# Appendix A. The Leimkuhler–Matthews scheme as the high-friction limit of BAOAB

## A.1 Premises and conventions

A system with coordinates $x\in\mathbb R^d$ and momenta $p$ moves in a potential $U(x)$ at temperature $T$, with $\beta=1/k_BT$. All coordinates carry the same mass $m$. Unequal masses $m_i$ are reduced to this case by multiplying each coordinate by $\sqrt{m_i/m}$. Langevin dynamics with friction rate $\gamma$ is

$$dx=\frac{p}{m}\,dt,\qquad dp=-\nabla U\,dt-\gamma p\,dt+\sqrt{2\gamma mk_BT}\,dW, \tag{A1}$$

where $W$ is a standard Wiener process in $d$ dimensions. Brownian dynamics with a constant mobility $\mu$ is

$$dx=-\mu\nabla U\,dt+\sqrt{2\mu k_BT}\,dW. \tag{A2}$$

The quantity to be sampled is the canonical average of an observable $g(x)$,

$$\langle g\rangle=\frac1Z\int g\,e^{-\beta U}dx,\qquad Z=\int e^{-\beta U}dx. \tag{A3}$$

The symbols $R_0,R_1,\dots$ denote independent Gaussian vectors with zero mean and unit covariance, and $\mathbb E$ is the expectation over them. Subscripts $i,j,k$ on a function denote partial derivatives, and repeated ones are summed. A function is called *admissible* if it is smooth and if it and each of its derivatives are bounded by a polynomial in $|x|$.

The analysis of the stationary bias rests on three premises.

1. $U$ is smooth, its derivatives of second and higher order are bounded, and it grows at least quadratically at large $|x|$.
2. For all sufficiently small steps, the Markov chain (A11) below has a stationary distribution, each moment of which is bounded independently of the step.
3. For every admissible $g$ there is an admissible solution $f$ of the Poisson equation

$$\nabla^2f-\beta\,\nabla U\cdot\nabla f=g-\langle g\rangle. \tag{A4}$$

The high-friction limit itself needs no more than a continuous force, and the harmonic case is solved without premises 2 and 3.

## A.2 The BAOAB step

Equation (A1) is split into three parts, each of which is solved in closed form over a time $t$. Part A is the free drift, $x\to x+tp/m$. Part B is the kick at fixed position, $p\to p-t\nabla U(x)$. Part O contains friction and noise. It is a linear equation for $p$, whose solution is $e^{-\gamma t}p$ plus a Gaussian vector with zero mean and with variance

$$2\gamma mk_BT\int_0^te^{-2\gamma t'}dt'=mk_BT\left(1-e^{-2\gamma t}\right)$$

in each component. One BAOAB step of length $h$ applies B and A for $h/2$ each, O for $h$, and then A and B for $h/2$ each. With $c=e^{-\gamma h}$,

$$\begin{aligned}
p'&=p_n-\tfrac h2\nabla U(x_n),\\
x'&=x_n+\tfrac{h}{2m}\,p',\\
P_{n+1}&=c\,p'+\sqrt{(1-c^2)\,mk_BT}\;R_{n+1},\\
x_{n+1}&=x'+\tfrac{h}{2m}\,P_{n+1},\\
p_{n+1}&=P_{n+1}-\tfrac h2\nabla U(x_{n+1}).
\end{aligned} \tag{A5}$$

Here $P_{n+1}$ is the momentum just after the O part. The last line of the preceding step reads $p_n=P_n-\tfrac h2\nabla U(x_n)$, and for $n=0$ this relation defines $P_0$. The closing kick of one step and the opening kick of the next use the same force, so they combine into $p'=P_n-h\nabla U(x_n)$. Eliminating $p'$ and $x'$ gives

$$\begin{aligned}
x_{n+1}&=x_n-\frac{h^2}{2m}\nabla U(x_n)+\frac{h}{2m}\left(P_n+P_{n+1}\right),\\
P_{n+1}&=c\left[P_n-h\nabla U(x_n)\right]+\sqrt{(1-c^2)\,mk_BT}\;R_{n+1}.
\end{aligned} \tag{A6}$$

This pair of equations is equivalent to (A5) at any friction.

## A.3 The limit of infinite friction

Let $\gamma\to\infty$ at fixed $h$, so that $c\to0$. For a given sequence of random vectors, any finite number of iterations of (A6) is a continuous function of $c$. The limit is therefore obtained by setting $c=0$, and the second line becomes $P_{n+1}=\sqrt{mk_BT}\,R_{n+1}$. We choose the initial momentum so that $P_0=\sqrt{mk_BT}\,R_0$ as well. The first line of (A6) then contains no momenta:

$$x_{n+1}=x_n-\frac{h^2}{2m}\nabla U(x_n)+\frac h2\sqrt{\frac{k_BT}{m}}\,\left(R_n+R_{n+1}\right). \tag{A7}$$

The force term equals the drift of (A2) over a time $\tau$ if

$$\mu\tau=\frac{h^2}{2m}. \tag{A8}$$

The same identification gives $h\sqrt{k_BT/m}=\sqrt{2\mu k_BT\tau}$, so that (A7) becomes the Leimkuhler–Matthews scheme,

$$\boxed{\,x_{n+1}=x_n-\mu\tau\,\nabla U(x_n)+\sqrt{2\mu k_BT\tau}\;\frac{R_n+R_{n+1}}{2}\,} \tag{A9}$$

Each step takes one evaluation of the force and one new Gaussian vector, the other vector being kept from the step before. The friction has dropped out, and $\mu$ and $\tau$ enter through their product. For a chosen mobility the Brownian step $\tau$ is thus proportional to $h^2$, and an error of order $\tau^2$ is of order $h^4$.

To shorten the formulas, define

$$V=\beta U,\qquad \delta=\mu k_BT\tau,\qquad s=\sqrt{\delta/2}.$$

The step parameter $\delta$ has the dimension of a squared length, and (A9) reads

$$x_{n+1}=x_n-\delta\,\nabla V(x_n)+s\left(R_n+R_{n+1}\right). \tag{A10}$$

The position $x_n$ is correlated with $R_n$, because that vector also entered the preceding step. The correlation is separated out by the variable $y_n=x_n-sR_n$. By (A10), $y_{n+1}=x_n-\delta\nabla V(x_n)+sR_n$, which does not contain $R_{n+1}$. Hence $y_n$ is independent of $R_n$ for $n\ge1$, and

$$y_{n+1}=y_n-\delta\,\nabla V(y_n+sR_n)+2sR_n,\qquad x_n=y_n+sR_n. \tag{A11}$$

The sequence $y_n$ is a Markov chain, and the position is obtained from it by adding an independent Gaussian displacement of variance $s^2$ per component. At given $y_n$, the increment of the chain has mean $-\delta\nabla V(y_n)+O(\delta^2)$ and a covariance equal to $2\delta$ times the unit matrix, plus $O(\delta^2)$. Since $\delta\nabla V=\mu\tau\nabla U$ and $2\delta=2\mu k_BT\tau$, these are the drift and diffusion of (A2) over the time $\tau$. The scheme is therefore a consistent discretisation of Brownian dynamics.

We write $\langle g\rangle_\delta$ for the mean of $g(x_n)$ when $y_n$ has its stationary distribution. The stationary bias is $\langle g\rangle_\delta-\langle g\rangle$.

## A.4 Harmonic wells

Let $U$ be a positive definite quadratic form. An orthogonal transformation to its principal axes leaves the distribution of the $R_n$ unchanged and decouples (A11), so it suffices to treat one mode, $U=\kappa x^2/2$. Define

$$\theta=\mu\tau\kappa=\frac{(\omega h)^2}{2},\qquad \omega^2=\frac{\kappa}{m},\qquad \sigma^2=\frac{k_BT}{\kappa},$$

where $\sigma^2$ is the canonical variance. Then $\delta=\theta\sigma^2$ and $s^2=\theta\sigma^2/2$, and the chain is linear:

$$y_{n+1}=(1-\theta)\,y_n+(2-\theta)\,sR_n.$$

The initial value is forgotten if $|1-\theta|<1$, that is, for $0<\theta<2$ or $\omega h<2$. In that range $y_n$ tends to a Gaussian variable of zero mean, whose variance is a geometric series,

$$\operatorname{Var}y=(2-\theta)^2s^2\sum_{n=0}^\infty(1-\theta)^{2n}=\frac{2-\theta}{\theta}\,s^2=\sigma^2\left(1-\frac\theta2\right).$$

The position is the sum of the independent Gaussian variables $y_n$ and $sR_n$. It is therefore Gaussian with zero mean and

$$\langle x^2\rangle_\delta=\sigma^2\left(1-\frac\theta2\right)+\frac{\theta\sigma^2}{2}=\frac{k_BT}{\kappa}. \tag{A12}$$

The stationary distribution of positions in a harmonic well is thus exactly canonical at every step for which all modes satisfy $\theta<2$.

The time correlation follows from multiplying (A10) by an earlier position and averaging. At a lag of one step, $\mathbb E[R_nx_n]=s$ contributes and gives $(1-\theta)\sigma^2+s^2$. At longer lags both random vectors are independent of the earlier position, and each further step multiplies the covariance by $1-\theta$. Hence

$$\mathbb E[x_{n+\ell}\,x_n]=\sigma^2\left(1-\frac\theta2\right)(1-\theta)^{\ell-1},\qquad \ell\ge1. \tag{A13}$$

The linear equation (A2) gives $\sigma^2e^{-\ell\theta}$ for the same lag. At $\ell=1$ the two expressions differ in first order of $\theta$, so the exactness expressed by (A12) does not extend to time correlations.

## A.5 A one-step identity for a general potential

Completing the square in the Gaussian density shows that, for a constant vector $v$ and any function $G$ for which the expectations exist,

$$\mathbb E\left[e^{v\cdot R}\,G(R)\right]=e^{|v|^2/2}\;\mathbb E\left[G(R+v)\right]. \tag{A14}$$

We apply this rule to $e^{\lambda\cdot x_{n+1}}$, with a real vector $\lambda$, at fixed $y_n$. The expectations exist because $\nabla V$ grows at most linearly, by premise 1. According to (A10),

$$e^{\lambda\cdot x_{n+1}}=e^{s\lambda\cdot R_{n+1}}\;e^{s\lambda\cdot R_n}\;e^{\lambda\cdot x_n-\delta\lambda\cdot\nabla V(x_n)}.$$

The average over $R_{n+1}$ turns the first factor into $e^{s^2|\lambda|^2/2}$. The second factor is removed by (A14) with $v=s\lambda$. This produces another $e^{s^2|\lambda|^2/2}$ and shifts $x_n=y_n+sR_n$ by $s^2\lambda=\delta\lambda/2$ in the third factor. The shift of $e^{\lambda\cdot x_n}$ supplies $e^{s^2|\lambda|^2}$, and the three constants multiply to $e^{2s^2|\lambda|^2}=e^{\delta|\lambda|^2}$. The result is

$$\begin{aligned}
\mathbb E\left[e^{\lambda\cdot x_{n+1}}\mid y_n\right]&=\mathbb E\left[e^{\lambda\cdot x_n+\Phi(x_n)}\mid y_n\right],\\
\Phi(x)&=\delta|\lambda|^2-\delta\,\lambda\cdot\nabla V\!\left(x+\tfrac12\delta\lambda\right).
\end{aligned} \tag{A15}$$

The gradient term in $\Phi$ is the midpoint rule for the difference $V(x+\delta\lambda)-V(x)$. Let $\Psi$ be the same expression with the difference itself,

$$\Psi(x)=\delta|\lambda|^2-V(x+\delta\lambda)+V(x).$$

In the Taylor expansions of $\Phi$ and $\Psi$ the terms of order $\delta$ and $\delta^2$ coincide. The terms of order $\delta^3$ contain $(\lambda\cdot\nabla)^3V$ with the coefficients $-1/8$ and $-1/6$, respectively, so that

$$\Phi-\Psi=\frac{\delta^3}{24}\,\lambda_i\lambda_j\lambda_k\,V_{ijk}(x)+O(\delta^4). \tag{A16}$$

## A.6 Expansion in the step

Take $f(x)=e^{\lambda\cdot x}$. By the definition of $\Psi$, the function $e^{\lambda\cdot x+\Psi}$ equals $e^{V(x)}$ times the product $e^{-V}f$ evaluated at $x+\delta\lambda$. Taylor's theorem expands this product in powers of $\delta\,\lambda\cdot\nabla$, and each factor $\lambda_i$ can be written as a derivative acting on $f$. Therefore

$$e^{\lambda\cdot x+\Psi}=f+\delta S_1f+\delta^2S_2f+\delta^3S_3f+O(\delta^4),$$

with the operators

$$S_rf=\frac{1}{r!}\,e^{V}\,\partial_{i_1}\cdots\partial_{i_r}\left(e^{-V}\,\partial_{i_1}\cdots\partial_{i_r}f\right). \tag{A17}$$

The first of them, $S_1f=\nabla^2f-\nabla V\cdot\nabla f$, is the operator of the Poisson equation (A4). By premise 1, each $S_r$ maps admissible functions to admissible functions. Moreover, $e^{-V}S_rf$ is the divergence of a field that vanishes at infinity faster than any power when $f$ is admissible. The divergence theorem then gives

$$\langle S_rf\rangle=0,\qquad r\ge1. \tag{A18}$$

Since $e^\Psi=1+O(\delta)$, replacing $\Psi$ by $\Phi$ according to (A16) adds the single term $\delta^3V_{ijk}f_{ijk}/24$ through third order. Equation (A15) becomes

$$\begin{aligned}
\mathbb E\left[f(x_{n+1})-f(x_n)\mid y_n\right]
=\mathbb E\Big[&\delta S_1f+\delta^2S_2f\\
&+\delta^3\left(S_3f+\tfrac1{24}V_{ijk}f_{ijk}\right)\Bigm|y_n\Big]+O(\delta^4),
\end{aligned} \tag{A19}$$

where the functions on the right are evaluated at $x_n$.

Equation (A19) was obtained for exponentials, and it extends to every admissible $f$ as follows. Express $x_n$ and $x_{n+1}$ through $y_n$, $R_n$ and $R_{n+1}$, put $\delta=2s^2$, and expand both sides in $s$. Odd powers vanish, because reversing the signs of $s$ and of both random vectors changes neither side. The coefficient of each even power is a linear differential operator of finite order, applied to $f$ at $y_n$. Acting on $e^{\lambda\cdot x}$, such an operator produces a polynomial in $\lambda$ that determines all its coefficients. The operators on the two sides agree on exponentials through order $s^6$, and so they agree on every smooth function. For admissible $f$, premise 1 bounds the Taylor remainder by $s^8$, which is of order $\delta^4$, times a polynomial in $|y_n|$.

## A.7 The stationary bias

Average (A19) over the stationary distribution of $y_n$. The left side vanishes, since $x_n$ and $x_{n+1}$ then have the same distribution, and the remainder stays of order $\delta^4$ by premise 2. Choose for $f$ the solution of (A4), so that $S_1f=g-\langle g\rangle$. Division by $\delta$ gives

$$\langle g\rangle_\delta-\langle g\rangle=-\delta\,\langle S_2f\rangle_\delta-\delta^2\left\langle S_3f+\tfrac1{24}V_{ijk}f_{ijk}\right\rangle_\delta+O(\delta^3). \tag{A20}$$

This relation holds for every admissible $g$, and we use it three times.

First, the averages on the right are bounded by premise 2. The bias of every admissible observable is therefore $O(\delta)$.

Second, $S_2f$ is itself an admissible observable, and its canonical average vanishes by (A18). The first conclusion applied to it gives $\langle S_2f\rangle_\delta=O(\delta)$. The right side of (A20) is then $O(\delta^2)$, and so is the bias of every admissible observable.

Third, this improved estimate gives $\langle S_2f\rangle_\delta=O(\delta^2)$, so that the first term on the right of (A20) is $O(\delta^3)$. In the second term it allows the stationary average to be replaced by the canonical one, in which $S_3f$ drops out by (A18). What remains is

$$\boxed{\,\langle g\rangle_\delta-\langle g\rangle=-\frac{\delta^2}{24}\left\langle V_{ijk}f_{ijk}\right\rangle+O(\delta^3)\,} \tag{A21}$$

In the original variables the leading term is

$$-\frac{k_BT\,(\mu\tau)^2}{24}\left\langle U_{ijk}f_{ijk}\right\rangle=-\frac{k_BT\,h^4}{96\,m^2}\left\langle U_{ijk}f_{ijk}\right\rangle.$$

The function $f$ does not depend on the step. Under premises 1 to 3, the scheme (A9) thus has a stationary bias of order $\tau^2$ with one force evaluation per step. The leading term contains the third derivatives of the potential as a factor and vanishes for a harmonic well, in agreement with (A12).

## A.8 Explicit form in one dimension

For $d=1$ the Poisson equation need not be solved. With primes now denoting derivatives with respect to $x$, define a function $w$ by

$$24\,w'=e^{V}\left(e^{-V}V'''\right)''=V^{(5)}-2V'V^{(4)}+\left(V'^2-V''\right)V'''.$$

Since $V''V'''$ is the derivative of $V''^2/2$, and $V'V^{(4)}$ is the derivative of $V'V'''-V''^2/2$, integration gives

$$w=\frac1{24}\left[V^{(4)}-2V'V'''+\tfrac12V''^2+\int^xV'^2\,V'''\,dx\right]. \tag{A22}$$

Two integrations by parts turn $\langle V'''f'''\rangle$ into $24\langle w'f'\rangle$. A third, with $S_1f=e^V(e^{-V}f')'$, turns this into $-24\langle w\,S_1f\rangle$. The boundary terms vanish by premise 1. Inserting $S_1f=g-\langle g\rangle$ in (A21) yields

$$\langle g\rangle_\delta-\langle g\rangle=\delta^2\left[\langle wg\rangle-\langle w\rangle\langle g\rangle\right]+O(\delta^3). \tag{A23}$$

The leading bias is $\delta^2$ times the canonical covariance of the observable with $w$, and the integration constant in (A22) cancels from it.

## A.9 Illustration: a Morse model of the HCl bond

The bond of the process gas HCl is modelled by one coordinate, the extension $x$ from the equilibrium length, in the potential

$$U(x)=D_e\left(1-e^{-ax}\right)^2.$$

The depth $D_e$ = 4.5 eV and the range parameter $a$ = 19 nm$^{-1}$ are assumed, and all results below belong to this model. The atomic masses are taken as 1.008 amu and 34.97 amu, which gives a reduced mass $m$ of 0.980 amu. The temperature is 1000 K.

The curvature at the minimum, $\kappa=2D_ea^2$, is 521 N/m. It defines $\omega$, $\sigma$ and $\theta$ as in Section A.4. The thermal width $\sigma$ is 5.15 pm, the reduced depth $b=\beta D_e$ is 52.2, and the harmonic bound $\theta<2$ corresponds to $h$ below 3.54 fs.

The Morse function tends to a constant at large $x$ and has unbounded curvature at negative $x$, so it does not satisfy premise 1 on the whole line. The model uses it on an assumed interval of $x/\sigma$ from −9 to 20, at whose ends $\beta U$ is 104 and 38.5. We suppose a continuation outside this interval that satisfies the premises, and we restrict the canonical integrals to the interval.

With $u=e^{-ax}$, the derivatives of $V=b(1-u)^2$ are

$$\begin{aligned}
V'&=2ab\,(u-u^2),& V''&=2a^2b\,(2u^2-u),\\
V'''&=2a^3b\,(u-4u^2),& V^{(4)}&=2a^4b\,(8u^2-u).
\end{aligned}$$

The integral in (A22) is elementary, since $dx=-du/(au)$, and

$$\begin{aligned}
w=\frac{a^4}{24}\Big[&2b\,(8u^2-u)-2b^2\,(3u^2-16u^3+12u^4)\\
&-8b^3\left(\tfrac13u^3-\tfrac32u^4+\tfrac95u^5-\tfrac23u^6\right)\Big].
\end{aligned} \tag{A24}$$

Quadrature gives the canonical values $\langle x\rangle$ = 0.780 pm and $\langle x^2\rangle$ = 28.6 pm². With $\delta=\theta\sigma^2$, equations (A23) and (A24) give the leading relative bias of these two moments as

$$\frac{\langle x\rangle_\delta-\langle x\rangle}{\langle x\rangle}\simeq K_1\theta^2,\qquad \frac{\langle x^2\rangle_\delta-\langle x^2\rangle}{\langle x^2\rangle}\simeq K_2\theta^2,$$

where $K_1$ = −0.00174 and $K_2$ = −0.00353.

The same moments are also computed at finite step, directly from the chain (A11) and without an expansion in $\delta$. The stationary distribution of $y$ is represented by weights of unit sum on 14 nodes, placed symmetrically about zero with a spacing of 0.75 in units of $\sigma$. The weights are fixed by requiring that one step leave the means of $y,y^2,\dots,y^{13}$ unchanged. The average over $R_n$ is taken by the trapezoidal rule on 19 symmetric points with a spacing of 0.8. All forces needed then lie inside the Morse interval. The position moments follow from $\langle x\rangle_\delta=\mathbb E[y]$ and $\langle x^2\rangle_\delta=\mathbb E[y^2]+\delta/2$, and the table lists their relative biases beside the leading terms.

| $\theta$ | $h$ (fs) | $K_1\theta^2$ | $\langle x\rangle$, finite step | $K_2\theta^2$ | $\langle x^2\rangle$, finite step |
|---|---|---|---|---|---|
| 0.05 | 0.559 | −4.35 × 10⁻⁶ | −4.33 × 10⁻⁶ | −8.83 × 10⁻⁶ | −9.05 × 10⁻⁶ |
| 0.1 | 0.791 | −1.74 × 10⁻⁵ | −1.72 × 10⁻⁵ | −3.53 × 10⁻⁵ | −3.71 × 10⁻⁵ |
| 0.2 | 1.12 | −6.95 × 10⁻⁵ | −6.58 × 10⁻⁵ | −1.41 × 10⁻⁴ | −1.54 × 10⁻⁴ |
| 0.4 | 1.58 | −2.78 × 10⁻⁴ | −1.95 × 10⁻⁴ | −5.65 × 10⁻⁴ | −6.45 × 10⁻⁴ |

Between the first two rows, the finite-step bias grows with $\theta$, and hence with $\tau$, with an exponent of 1.99 for $\langle x\rangle$ and 2.03 for $\langle x^2\rangle$, compared with the limiting value 2. The ratio of the finite-step bias to the leading term, extrapolated linearly from these two rows to $\theta=0$, is 1.01 for $\langle x\rangle$ and 1.00 for $\langle x^2\rangle$, compared with the value 1 required by (A23). At the largest step in the table, $h$ = 1.58 fs, the scheme displaces the mean bond length of the model by −1.5 × 10⁻⁴ pm.

The reduced step $\theta$ is varied in the figure at the fixed depth $b$ = 52.2, and the magnitudes of the two relative biases, both of which are negative, are plotted on logarithmic axes. The leading terms from (A23) are straight lines of slope 2, which the finite-step values approach as $\theta$ decreases. At $\theta$ = 0.4 the higher orders are visible: the finite-step bias is 0.70 times the leading term for $\langle x\rangle$ and 1.14 times the leading term for $\langle x^2\rangle$.

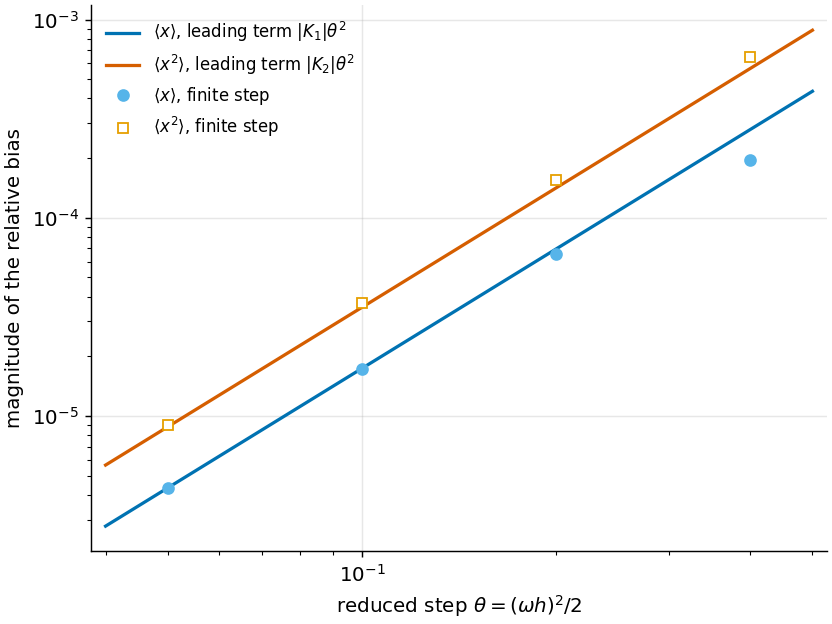

